# Healing depth of trench-wall undulations

## Statement

A lamellar array lies against a rigid trench wall whose position undulates as $h(y)=a\cos qy$, with amplitude $a>0$ and wavelength $Y=2\pi/q$. The array has a compression modulus $B$ (energy per volume) and a bending modulus $K$ (energy per length), which define the length $\lambda=\sqrt{K/B}$. Under the premises below, and for $a\ll 2\lambda$, the lamella at distance $x$ from the wall is displaced by

$$u(x,y)=a\,e^{-x/\xi}\cos qy,\qquad \xi=\frac{1}{\lambda q^2}=\frac{Y^2}{4\pi^2\lambda}. \tag{1}$$

The length $\xi$ is the **healing depth**. Doubling the wavelength quadruples it, so placement errors of long wavelength reach more deeply into the array than short ones. The elastic energy stored per unit area of wall is

$$\gamma_{\min}=\tfrac14\sqrt{KB}\;a^2q^2 . \tag{2}$$

When $a$ is comparable with $\lambda$, the profile near the wall changes, but the undulation far from the wall still decays with the length $\xi$.

## Premises and conventions

1. **Geometry.** The lamellae stand upright on the substrate and run along the wall. The coordinate $y$ follows the mean line of the wall, and $x$ points into the array. Nothing varies through the film thickness, and neither the substrate nor the top surface favours a position or direction of the lamellae. The opposite wall is infinitely far away, so the distant array is free to shift and to keep its natural period $L_0$.

2. **Continuum.** The array has no dislocations and is described by a smooth phase $\phi=x-u(x,y)$. Layer $n$ is the line $\phi=nL_0$, so positive $u$ is a displacement away from the wall. Both $Y$ and $\xi$ are taken to be long compared with $L_0$.

3. **Energy.** The local period is $L=L_0/|\nabla\phi|$. The strain $s=(L-L_0)/L$ and the layer curvature $\kappa$ determine the energy density $f$, with constant positive $B$ and $K$:

$$f=\tfrac12Bs^2+\tfrac12K\kappa^2,\qquad s=1-|\nabla\phi|,\qquad \kappa=-\nabla\cdot\frac{\nabla\phi}{|\nabla\phi|}. \tag{3}$$

4. **Anchoring.** One block of the copolymer wets the wall, and layer $0$ coincides with the wall: $u(h(y),y)=h(y)$.

5. **Equilibrium.** Thermal fluctuations are left out. The displacement minimises the energy among smooth bounded fields that have the period of the wall in $y$ and whose slope $\partial u/\partial y$ tends uniformly to zero as $x\to\infty$.

6. **Gentle undulation.** The parameter $\delta=\lambda q$ is small, $a$ is at most of the order of $\lambda$, and the leading order in $\delta$ is kept.

Coordinates written as subscripts denote partial derivatives. Angle brackets denote the average over one period in $y$.

## Proof

### Step 1. Strain and curvature at leading order

Since $\nabla\phi=(1-u_x,\,-u_y)$, carrying out the derivatives in (3) gives

$$s=1-\sqrt{(1-u_x)^2+u_y^2},\qquad \kappa=\frac{(1-u_x)^2u_{yy}+2(1-u_x)\,u_yu_{xy}+u_y^2u_{xx}}{\left[(1-u_x)^2+u_y^2\right]^{3/2}} .$$

To order the terms, introduce the dimensionless variables $U=u/\lambda$, $\eta=qy$ and $X=\lambda q^2x$. This scale for $x$ makes the compression and bending energies of the same order in $\delta$, and the solution found in Step 4 varies on it. The derivatives become

$$u_x=\delta^2U_X,\quad u_y=\delta\,U_\eta,\quad \lambda u_{yy}=\delta^2U_{\eta\eta},\quad \lambda u_{xy}=\delta^3U_{X\eta},\quad \lambda u_{xx}=\delta^4U_{XX}.$$

Expansion in $\delta$ then yields $s=\delta^2(U_X-\tfrac12U_\eta^2)+O(\delta^4)$ and $\lambda\kappa=\delta^2U_{\eta\eta}+O(\delta^4)$. In the original variables the leading terms are

$$s=u_x-\tfrac12u_y^2,\qquad \kappa=u_{yy}. \tag{4}$$

The anchoring condition expands as $u(0,y)+h\,u_x(0,y)+\dots=h$. Its second term is of order $\delta^2$ relative to $h$, so at leading order

$$u(0,y)=h(y). \tag{5}$$

By the same expansion, layer $n$ lies at $x=nL_0+u(nL_0,y)$. The quantity $u(nL_0,y)$ is therefore its placement error. The strip between the wall and $x=0$ has a width of order $\delta^2$ in the variable $X$, so at leading order the energy integral starts at $x=0$.

### Step 2. Small amplitude

The field $U$ has the size $a/\lambda$. The term $\tfrac12U_\eta^2$ in the strain thus stands to the term $U_X$ in a ratio of the order of

$$\varepsilon=\frac{a}{2\lambda}.$$

For $\varepsilon\ll1$ the strain reduces to $s=u_x$. Using $K=B\lambda^2$, the energy per unit area of wall is

$$\gamma=\int_0^\infty\langle f\rangle\,dx=\frac B2\int_0^\infty\left\langle u_x^2+\lambda^2u_{yy}^2\right\rangle dx. \tag{6}$$

### Step 3. A lower bound on the energy

Complete the square in the integrand:

$$u_x^2+\lambda^2u_{yy}^2=(u_x-\lambda u_{yy})^2+2\lambda\,u_xu_{yy}.$$

Integrate the cross term by parts in $y$. The end terms cancel by periodicity, which leaves

$$\langle u_xu_{yy}\rangle=-\langle u_{xy}u_y\rangle=-\frac12\frac{d}{dx}\langle u_y^2\rangle .$$

This is a total derivative in $x$. At infinity $u_y$ vanishes by premise 5, and at the wall it equals $h'(y)$ by (5). Hence

$$\gamma=\frac B2\int_0^\infty\left\langle(u_x-\lambda u_{yy})^2\right\rangle dx+\frac{B\lambda}{2}\left\langle h'^2\right\rangle. \tag{7}$$

The last term is fixed by the shape of the wall, and the integral cannot be negative. The last term is therefore a lower bound on $\gamma$, and it is attained if and only if

$$u_x=\lambda\,u_{yy}. \tag{8}$$

### Step 4. The field that attains the bound

Expand the periodic field in a Fourier series, $u=\sum_m c_m(x)\,e^{imqy}$, with $m$ running over the integers. Equation (8) separates into

$$\frac{dc_m}{dx}=-\lambda m^2q^2c_m,\qquad\text{so that}\qquad c_m(x)=c_m(0)\,e^{-\lambda m^2q^2x}. \tag{9}$$

For $h=a\cos qy$, condition (5) gives $c_{\pm1}(0)=a/2$ and makes every other coefficient zero. The sum is $u=a\,e^{-\lambda q^2x}\cos qy$. This field is bounded and its slope vanishes at infinity, so it is admissible. Because (9) fixes each coefficient from its value at the wall, it is the unique minimiser. Inserting $q=2\pi/Y$ proves (1).

For this field the integral in (7) vanishes. With $\langle h'^2\rangle=a^2q^2/2$ and $B\lambda=\sqrt{KB}$, the remaining term gives (2).

## Consequences

### The balance behind the square law

Insert into (6) the field $u=a\,e^{-x/\ell}\cos qy$ with a free depth $\ell$. The average of $\cos^2qy$ is $1/2$, and the integral of $e^{-2x/\ell}$ is $\ell/2$, so

$$\gamma(\ell)=\frac{a^2}{8}\left(\frac B\ell+Kq^4\ell\right). \tag{10}$$

The first term is the cost of compressing and dilating the layers, which rises when the undulation is removed over a shorter depth. The second is the cost of bending, which rises with the depth of the bent region. Setting $d\gamma/d\ell=0$ gives $B/\ell^2=Kq^4$, that is $\ell=\xi$, where the two costs are equal. The bending coefficient falls as $Y^{-4}$, and the optimal depth varies as its inverse square root, hence as $Y^2$.

### Placement tolerance

Let $t<a$ be the largest permitted amplitude of the placement error. By (1), the condition $a\,e^{-x/\xi}\le t$ holds beyond the depth

$$x_t=\xi\ln\frac at=\frac{Y^2}{4\pi^2\lambda}\ln\frac at. \tag{11}$$

This depth depends logarithmically on the amplitude of the wall and quadratically on its wavelength.

### Walls with several wavelengths

Consider a periodic wall $h=\sum_j a_j\cos(q_jy+\theta_j)$ with distinct positive wavenumbers. Let each component satisfy the premises, and let $\sum_j|a_j|\ll2\lambda$. The bound (7) holds for any periodic wall, and (8) is linear, so each component decays separately according to (9). Different components are orthogonal under the average over $y$, which gives the mean-square placement error

$$\langle u^2\rangle=\frac12\sum_j a_j^2\,e^{-2\lambda q_j^2x}. \tag{12}$$

At depth $x$ a component retains more than the fraction $1/e$ of its amplitude when $\lambda q_j^2x<1$, that is, when its wavelength exceeds

$$Y_c(x)=2\pi\sqrt{\lambda x}. \tag{13}$$

The array thus acts on wall roughness as a low-pass filter whose cutoff wavelength grows as the square root of the depth.

## Finite amplitude

Now keep the full strain (4), so that $\varepsilon$ need not be small. Completing the square as in Step 3 gives the cross term $2\lambda s\,u_{yy}$. Its new part, $-\lambda u_y^2u_{yy}=-\tfrac13\lambda\,(u_y^3)_y$, averages to zero over a period. Equation (7) therefore holds with $s$ in place of $u_x$, and the bound is attained when

$$u_x-\tfrac12u_y^2=\lambda u_{yy}. \tag{14}$$

Substitute $u=2\lambda\ln w$. Then $u_x=2\lambda w_x/w$, $u_y=2\lambda w_y/w$ and $u_{yy}=2\lambda(w_{yy}/w-w_y^2/w^2)$. The terms in $w_y^2$ cancel in (14), leaving $w_x=\lambda w_{yy}$, which has the form (8).

At the wall $w=\exp(\varepsilon\cos qy)$. Its Fourier coefficients are the modified Bessel functions $I_m(\varepsilon)=\pi^{-1}\int_0^\pi e^{\varepsilon\cos\eta}\cos m\eta\,d\eta$. Applying (9) to $w$ gives

$$u=2\lambda\ln\left[I_0(\varepsilon)+2\sum_{m=1}^\infty I_m(\varepsilon)\,e^{-m^2x/\xi}\cos mqy\right]. \tag{15}$$

The logarithm is defined because the maximum principle for the diffusion equation keeps $w$ between $e^{-\varepsilon}$ and $e^{\varepsilon}$. For $x\gg\xi$, expanding it gives

$$u=u_\infty+C\,a\,e^{-x/\xi}\cos qy+O(e^{-2x/\xi}),\qquad u_\infty=2\lambda\ln I_0(\varepsilon),\qquad C=\frac{2I_1(\varepsilon)}{\varepsilon I_0(\varepsilon)}. \tag{16}$$

The decay length is again $\xi$. Finite amplitude shifts the distant array by $u_\infty$ and multiplies the amplitude of the tail by $C$. The series $I_0=1+\varepsilon^2/4+\dots$ and $I_1=\varepsilon/2+\varepsilon^3/16+\dots$ give $u_\infty/a=\varepsilon/4+\dots$ and $C=1-\varepsilon^2/8+\dots$, so (1) is recovered as $\varepsilon\to0$.

## Numerical illustration

An etched oxide wall, treated as rigid, has a roughness component of wavelength $Y$ = 100 nm. Beside it lie lamellae of a high-$\chi$ block copolymer ($\chi$ is the Flory–Huggins parameter) with period $L_0$ = 16 nm. The model takes an assumed amplitude $a$ = 1 nm and assumed moduli $B$ = 10⁶ J/m³ and $K$ = 10⁻¹¹ J/m. The results below belong to this model.

The moduli give $\lambda$ = 3.16 nm, and the expansion parameters are $\delta^2$ = 0.0395 and $\varepsilon$ = 0.158. By (1) the healing depth is

$\xi$ = **80.1 nm**, or 5.01 lamellar periods.

By (2) the stored energy is 3.12 × 10⁻⁶ J/m². The finite-amplitude result (16) gives $C$ = 0.9969 and $u_\infty$ = 0.039 nm.

The table compares this component with components of the same amplitude and of two and four times the wavelength. It lists the amplitude left at layer 4, which lies 64 nm from the wall, and the depth (11) for a tolerance $t$ = 0.2 nm.

| Wavelength (nm) | $\xi$ (nm) | $\xi/L_0$ | Amplitude at layer 4 (nm) | $x_t$ (nm) |
|---|---|---|---|---|
| 100 | 80.1 | 5.0 | 0.45 | 129 |
| 200 | 320.4 | 20.0 | 0.82 | 516 |
| 400 | 1281.6 | 80.1 | 0.95 | 2063 |

At layer 4 the cutoff wavelength (13) is 89.4 nm. All three wavelengths exceed it, so each component retains more than $1/e$ of its amplitude there. The 100 nm undulation falls within the tolerance after 8.1 periods, whereas the undulation of four times that wavelength needs sixteen times the depth, or 129 periods.

Each doubling of the wavelength moves the decay curve four times deeper into the array without changing its shape on a logarithmic depth axis. The curves show the amplitude $a\,e^{-x/\xi}$ from (1) for the three wavelengths of the table, with $a$ = 1 nm and $\lambda$ = 3.16 nm held fixed. All three lie above the tolerance $t$ = 0.2 nm at layer 4 and cross it at the depths $x_t$ = 129, 516 and 2063 nm.

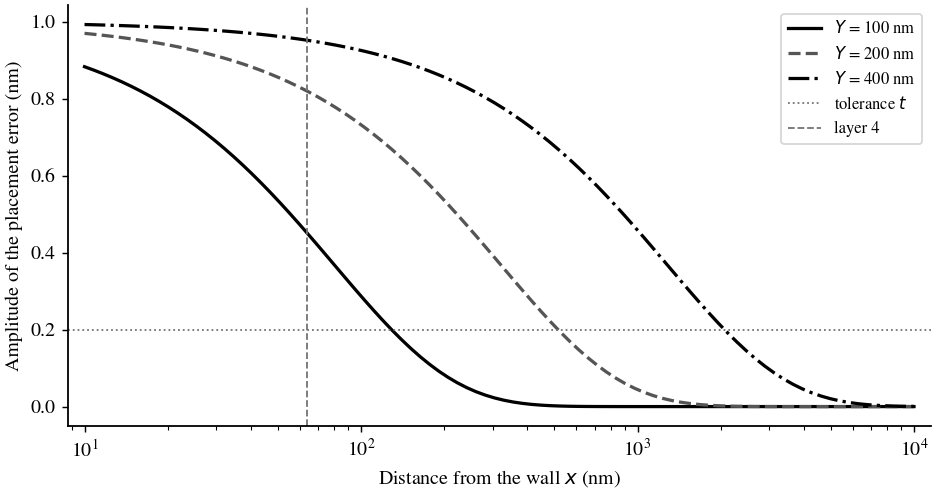

